Spin-to-orbital conversion in a Dirac Bessel beam

1. The beam and the result

A Bessel beam is a coherent sum of plane waves of one energy whose momenta lie on a cone around the z axis. We give every plane wave the same spin in its own rest frame and ask how the angular momentum of the whole beam divides into an orbital part and a spin part. The first derivation solves a differential equation in position space. The second transforms operators in momentum space.

Conventions. We set ħ = c = 1 until Section 5, so angular momenta are in units of ħ. A free electron of mass m obeys the Dirac equation

i ∂ψ/∂t = Hψ,   H = −iα·∇ + βm.   (1)

The wave function has four components, grouped into an upper pair u and a lower pair v, and is written ψ = (u, v). In the Dirac representation the matrices act as

α(u, v) = (σv, σu),   β(u, v) = (u, −v),   Σ(u, v) = (σu, σv),

where σ is the vector of Pauli matrices. For vectors A and B with commuting components these satisfy

(σ·A)(σ·B) = A·B + iσ·(A × B).   (2)

The cylindrical coordinates are r, φ and z, and e_z is the unit vector along the axis. The density is ρ = ψ†ψ, where † is the conjugate transpose. The orbital, spin and total angular momenta along the axis are

L_z = −i ∂/∂φ,   S_z = Σ_z/2,   J_z = L_z + S_z.

A letter J with an integer index, such as J_l, is a Bessel function of the first kind.

The total energy is E > m and the momentum has magnitude p = √(E² − m²). The cone has half-angle θ₀, with 0 < θ₀ < π/2. The axial momentum is p_z = p cos θ₀ and the transverse momentum is k = p sin θ₀. We use the scaled radius ξ = kr, the phase Φ = p_z z − Et, and two amplitudes,

a = √[(1 + m/E)/2],   b = √[(1 − m/E)/2].

They obey

a² + b² = 1,   a² − b² = m/E,   2ab = p/E,   b/a = p/(E + m).   (3)

Rest-frame spin. Let s = ±1/2 and τ = 2s = ±1. The two-component spinor w_s is (1, 0) for s = +1/2 and (0, 1) for s = −1/2, so that σ_z w_s = τ w_s. An electron at rest with spin s has the spinor (w_s, 0). A rotation-free boost to momentum p along a unit vector n multiplies this by a matrix proportional to 1 + [p/(E + m)] α·n. Normalised to W†W = 1, the outcome is

W = (a w_s, b σ·n w_s).   (4)

This is what "rest-frame spin s along the axis" means here. Since a does not depend on n, a beam of such waves has an upper pair proportional to w_s at every point. The integer l is the vortex order: the upper pair varies around the axis as exp(ilφ).

The result to be derived is

Δ = (1 − m/E) sin²θ₀,   (5)

ρ = (1 − Δ/2) J_l(ξ)² + (Δ/2) J_(l+2s)(ξ)²,   (6)

⟨L_z⟩ = l + Δs,   ⟨S_z⟩ = s − Δs,   (7)

J_z ψ = (l + s) ψ.   (8)

Equation (7) says that the fraction Δ of the rest-frame spin appears as orbital angular momentum. The overall scale of ρ is a convention, fixed in both routes by the normalisation of W. By the definition of b,

b² sin²θ₀ = Δ/2,   a² + b² cos²θ₀ = 1 − Δ/2.   (9)

2. First route: the differential equation in position space

Step 1. Eliminate the lower pair. For a state of energy E, equation (1) splits into

(E − m) u = −iσ·∇v,   (E + m) v = −iσ·∇u.   (10)

The second equation gives v once u is known. Insert it into the first. By (2), (σ·∇)² = ∇², so

∇²u + p²u = 0.   (11)

Each component of the upper pair therefore obeys the scalar Helmholtz equation, and any solution of (11) generates a solution of (10).

Step 2. Solve for the upper pair. Put u = f(r) exp(ilφ) exp(iΦ) w_s. Since p² − p_z² = k², equation (11) becomes Bessel's equation,

d²f/dr² + (1/r) df/dr + (k² − l²/r²) f = 0.

The solution that stays finite on the axis is a multiple of J_l(kr). We choose the multiple to be a, to match (4):

u = a J_l(ξ) exp(ilφ) exp(iΦ) w_s.   (12)

Step 3. Differentiate to get the lower pair. The matrix σ_z keeps the spin, while σ_x and σ_y reverse it: σ_x w_s = w_(−s) and σ_y w_s = iτ w_(−s). For a scalar function G this gives

−iσ·∇(G w_s) = −iτ (∂G/∂z) w_s − i (∂G/∂x + iτ ∂G/∂y) w_(−s).

In cylindrical coordinates the transverse derivative is

∂/∂x + iτ ∂/∂y = exp(iτφ) [∂/∂r + (iτ/r) ∂/∂φ].

The factor exp(iτφ) shows that the term which reverses the spin also changes the vortex order by τ. Acting on J_l(ξ) exp(ilφ), the square bracket produces k [dJ_l/dξ − τ(l/ξ) J_l] exp(ilφ). The Bessel recurrence relations, written for both signs of τ at once, are

dJ_l/dξ − τ(l/ξ) J_l = −τ J_(l+τ).   (13)

Now divide by E + m as (10) requires, and use ap/(E + m) = b from (3). The lower pair is

v = τb [cos θ₀ J_l(ξ) exp(ilφ) w_s + i sin θ₀ J_(l+τ)(ξ) exp(i(l + τ)φ) w_(−s)] exp(iΦ).   (14)

Step 4. Sort the terms. Equations (12) and (14) contain two kinds of term.

The main part consists of u and the first term of v. It has radial profile J_l, orbital angular momentum l and spin s. Its squared coefficients add to a² + b² cos²θ₀ = 1 − Δ/2.

The flipped part is the second term of v. It has radial profile J_(l+τ), orbital angular momentum l + τ and spin −s. Its squared coefficient is b² sin²θ₀ = Δ/2.

The two parts occupy different components of ψ, so ψ†ψ has no cross term. Adding their densities gives (6).

In the main part L_z + S_z has the value l + s. In the flipped part it has the value l + 2s − s, which is again l + s. The whole wave is thus an eigenstate of J_z, which proves (8).

Step 5. Average over a disc. Define the average of an operator O over a disc of radius R, centred on the axis, as the integral of ψ†Oψ over the disc divided by the integral of ψ†ψ. Put X = kR and, for any integer ν,

N_ν(X) = ∫ J_ν(ξ)² ξ dξ,   taken from 0 to X.

The share of the probability in the disc that belongs to the flipped part is

P(X) = (Δ/2) N_(l+τ) / [(1 − Δ/2) N_l + (Δ/2) N_(l+τ)].   (15)

Neither L_z nor S_z mixes components, so each average is a weighted mean of the values listed in Step 4:

⟨L_z⟩ = l + τP,   ⟨S_z⟩ = s − τP.   (16)

Step 6. Let the disc grow. Apply (13) once as written, and once with l replaced by l + τ and τ by −τ. Together they give

d/dξ [ξ J_l J_(l+τ)] = τξ [J_l² − J_(l+τ)²].

Integration from 0 to X yields

N_l − N_(l+τ) = τX J_l(X) J_(l+τ)(X).   (17)

At large argument, J_ν(ξ) = √[2/(πξ)] cos(ξ − νπ/2 − π/4), with a remainder of order ξ^(−3/2). The right side of (17) therefore stays bounded, while N_l grows as X/π. Hence N_(l+τ)/N_l tends to 1 and P tends to Δ/2. Since τΔ/2 = Δs, equation (16) turns into (7), and the first derivation is complete.

Equation (17) has a further consequence. If the edge of the disc lies on a zero of J_l, the two integrals are equal, and (7) holds for that finite disc as well.

3. Second route: operator transformation in momentum space

This route uses Section 1 and none of the results of Section 2. The idea is to change basis so that the state becomes simple, and to let the operators carry the relativistic structure.

Step 1. Diagonalise the Hamiltonian. Write the momentum as pn, with polar angle θ and azimuth χ:

n = (sin θ cos χ, sin θ sin χ, cos θ).

Then H = p α·n + βm. Define the matrix K = βα·n, which acts as K(u, v) = (σ·n v, −σ·n u). It satisfies K† = −K and K² = −1, and it anticommutes with both β and α·n. The Foldy–Wouthuysen transformation is

U = a + bK,   U† = a − bK.   (18)

It is unitary, because UU† = a² + b² = 1. Since K anticommutes with H, we have HU† = UH. With (3), and with Kα·n = β and Kβ = −α·n,

UHU† = U²H = (m/E + (p/E)K)(p α·n + βm) = βE.

In the new basis the positive-energy states are those with a vanishing lower pair. Transforming back gives U†(w_s, 0) = (a w_s, b σ·n w_s), which is the boosted spinor (4).

Step 2. Build a normalised packet. Take the state whose momentum-space wave function in the new basis is (F, 0), with

F = g(p, θ) exp(ilχ) w_s,   ∫ |g|² d³p = 1.   (19)

The envelope g may be complex but does not depend on χ. The Bessel beam is the limit in which |g|² concentrates at one value of p and at θ = θ₀.

The average of an operator O is the average of UOU† in the state (F, 0). Any term of UOU† that exchanges the upper and lower pairs contributes zero, because the lower pair of this state vanishes.

Step 3. Transform the spin. From (18),

U S_z U† = (a²Σ_z − b²KΣ_zK)/2 + (ab/2)(KΣ_z − Σ_zK).

Let a prime denote ∂/∂χ, so that n′ = e_z × n and K′ = βα·n′. Identity (2) gives

(σ·n) σ_z (σ·n) = 2n_z σ·n − σ_z,

(σ·n) σ_z − σ_z (σ·n) = −2iσ·n′.

In terms of the four-component matrices these read −KΣ_zK = 2n_z Σ·n − Σ_z and KΣ_z − Σ_zK = −2iK′. With a² + b² = 1 we obtain

U S_z U† = S_z − C − iabK′,   where C = b²(Σ_z − n_z Σ·n).   (20)

Step 4. Transform the orbital angular momentum. Rotating a wave function rotates its Fourier transform through the same angle, so in momentum space L_z = −i ∂/∂χ. This derivative acts on U† as well as on the state. The amplitudes a and b do not depend on χ, so

U L_z U† = L_z − i(a + bK)(−bK′) = L_z + iabK′ + ib²KK′.

Since n·n′ = 0 and n × n′ = e_z − n_z n, identity (2) gives KK′ = −i(Σ_z − n_z Σ·n). Therefore

U L_z U† = L_z + C + iabK′.   (21)

Step 5. Add and average. The extra terms in (20) and (21), found separately, are equal and opposite. Hence U J_z U† = J_z. The state (F, 0) has L_z = l and S_z = s in the new basis, so it is an eigenstate of J_z with eigenvalue l + s. This proves (8) for every envelope g.

In the separate averages, K′ exchanges the two pairs and drops out. For C we use w_s†σw_s = τe_z. At a given momentum its average is

τb²(1 − n_z²) = s(1 − m/E) sin²θ.

Integrating over the packet gives

⟨L_z⟩ = l + sΔ_av,   ⟨S_z⟩ = s − sΔ_av,

Δ_av = ∫ |g|² (1 − m/E) sin²θ d³p.   (22)

The factor (1 − m/E) sin²θ is continuous. As the packet concentrates on the cone, Δ_av therefore tends to Δ, and (22) becomes (7).

Step 6. Find the density from overlaps. On the cone, the beam is the sum of plane waves

ψ = i^(−l) exp(iΦ) ∫ (dχ/2π) exp(ilχ) exp[iξ cos(χ − φ)] W(χ),   (23)

with χ running from 0 to 2π. We need Bessel's integral over the same range,

∫ (dχ/2π) exp(iνχ) exp[iξ cos(χ − φ)] = i^ν exp(iνφ) J_ν(ξ).   (24)

Applied to the upper pair of (23), it shows that the l in this route is the vortex order defined in Section 1.

The density ψ†ψ is a double integral over two azimuths χ₁ and χ₂, with directions n₁ and n₂. The spinors enter through their overlap, which by (2) and (4) is

W(χ₂)†W(χ₁) = a² + b² [n₂·n₁ + iτ (n₂ × n₁)_z].

Put δ = χ₁ − χ₂. On the cone, n₂·n₁ = cos²θ₀ + sin²θ₀ cos δ and (n₂ × n₁)_z = sin²θ₀ sin δ. With (9) the overlap becomes

W(χ₂)†W(χ₁) = (1 − Δ/2) + (Δ/2) exp(iτδ).   (25)

For each of the two terms, the double integral factorises into the integral (24) times its complex conjugate. The constant term has ν = l and contributes (1 − Δ/2) J_l². The term in exp(iτδ) has ν = l + τ and contributes (Δ/2) J_(l+τ)². Their sum is (6), and the second derivation is complete.

4. What each route assumes

Shared premises. Both routes treat one electron of positive energy, governed by the Dirac equation without fields. Both define the rest-frame spin through the rotation-free boost (4), with the same w_s for every direction on the cone. Neither expands in θ₀ or in p/m, so the result holds for any E > m and any cone angle between 0 and π/2.

Both routes also take L_z and S_z to be the operators of Section 1, acting on the four-component ψ. This choice is part of the result. By Step 5 of the second route, the different pair of operators U†L_zU and U†S_zU has the sharp values l and s in the same state, with the same sum. The averages (7) depend on neither z nor t, so "conversion" denotes a difference between rest-frame labels and laboratory averages, and it does not accumulate along the beam.

The first route assumes a stationary wave with sharp E and p_z, finite on the axis and extending over the whole transverse plane. Its tools are separation of variables, the Bessel recurrences and the large-argument form. Since N_l grows without bound, this wave cannot be normalised, and the averages have to be defined by a limit of centred discs. The size of the disc matters. For l = 1 and s = −1/2, the ratio N_1/N_0 tends to zero as X shrinks, so P in (15) tends to 1 for a small disc and to Δ/2 for a large one. In return, this route supplies each component of ψ and the averages over a disc of any radius.

The curves for the two spins lie orders of magnitude apart in a small disc, but both settle at Δ/2 as the disc grows. They show the flipped share P of (15) against X = kR for l = 1, with Δ = 3.33 × 10⁻⁴, the value for the probe of Section 5 (300 keV, 30 mrad). As the disc shrinks, P tends to 1 for s = −1/2 and to zero for s = +1/2, while at each zero of J_1 both curves pass exactly through Δ/2, as (17) requires.

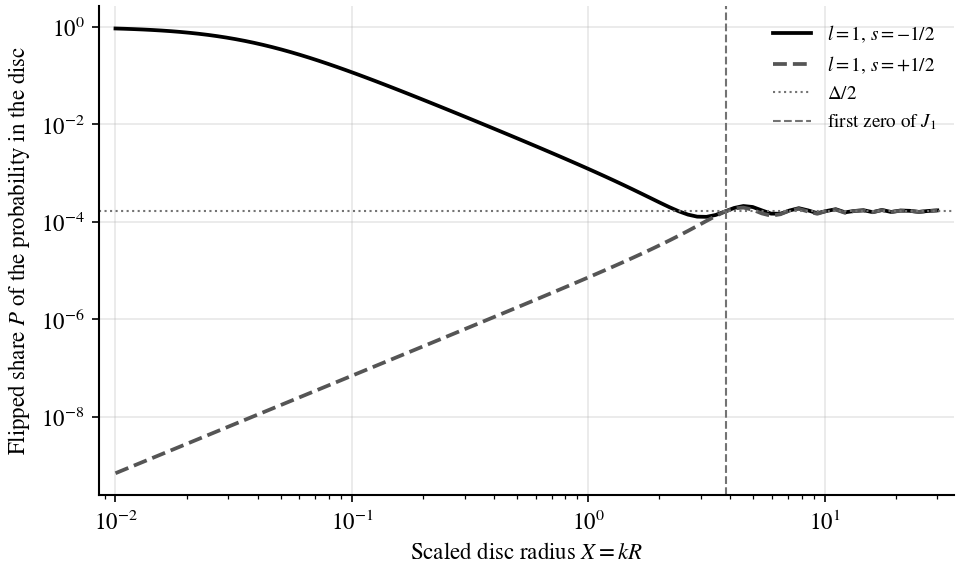

The second route assumes that the state is a superposition of positive-energy plane waves whose amplitude depends on azimuth through exp(ilχ) and the spinor W. Its tools are unitarity, Pauli algebra and Bessel's integral. Its averages are those of a normalised packet, so no disc is needed, and the limit is taken in the width of the envelope. Its density (6) refers to the sharp cone (23). In return, this route supplies (22), which covers any axially symmetric aperture and any spread of energy.

The two limits, a growing disc in position space and a narrowing envelope in momentum space, give the same values (7).

5. An aberration-corrected probe at 300 keV

Take electrons of kinetic energy T = 300 keV and a cone half-angle θ₀ = 30 mrad. We model the corrected probe as a field-free beam from a thin, uniformly lit annular aperture with zero aberration phase. In ordinary units,

E = T + mc²,   pc = √(E² − m²c⁴),   k = (p/ħ) sin θ₀,   Δ = (1 − mc²/E) sin²θ₀.

With the electron rest energy mc² = 511.0 keV, the values are:

Total energy: E = 811.0 keV
Wavelength: h/p = 1.969 pm
Transverse wave number: k = 95.7 nm⁻¹
Energy factor: 1 − mc²/E = 0.370
Angle factor: sin²θ₀ = 9.00 × 10⁻⁴
Converted fraction: Δ = 3.33 × 10⁻⁴
Weight of the flipped part: Δ/2 = 1.66 × 10⁻⁴

Probe without a vortex. For l = 0 and s = ±1/2, equation (7) gives ⟨L_z⟩ = ±1.66 × 10⁻⁴ ħ and ⟨S_z⟩ = ±0.499834 ħ. The first zero of J_0 lies at ξ = 2.405, a radius of 25.1 pm. By (17), these averages also hold over the central spot bounded by that radius. On that circle the main part vanishes but the flipped part does not, and (6) leaves a density of 4.49 × 10⁻⁵ times the value on the axis.

Dependence of the profile on spin. Subtract (6) for s = −1/2 from (6) for s = +1/2, and use (13) for both signs of τ:

ρ(s = +1/2) − ρ(s = −1/2) = −2Δ (l/ξ) J_l dJ_l/dξ.   (26)

For l = 0 the two spin states have the same density. For l ≠ 0 their profiles differ in proportion to Δ.

Probe with a vortex. For l = 1, the first maximum of J_1 lies at ξ = 1.841, a ring of radius 19.2 pm. By (26), both spin states have the same density on this ring. On the axis they differ. For s = +1/2 the profiles in (6) are J_1 and J_2, which both vanish there. For s = −1/2 the flipped part has the profile J_0, so the density on the axis is Δ/2. This is 4.92 × 10⁻⁴ times the density on the ring.

Unpolarised electrons. In an equal incoherent mixture of the two spin states, the shifts ±Δ/2 cancel and ⟨L_z⟩ = lħ. The density is the mean of the two profiles. For l = 1 its value on the axis is then Δ/4, or 2.46 × 10⁻⁴ times the density on the ring.

Filled aperture. Replace the annulus by a full circular aperture with the same edge angle θ₀, at the same energy and with uniform probability per unit area of transverse momentum. The mean squared transverse momentum over a uniform disc is half its value at the edge. Equation (22) then gives Δ_av = Δ/2 = 1.66 × 10⁻⁴, and the orbital shift for s = ±1/2 is ±8.32 × 10⁻⁵ ħ. Defocus and spherical aberration multiply g by a phase that is independent of χ. They leave |g|² unchanged, and with it the averages ⟨L_z⟩ and ⟨S_z⟩.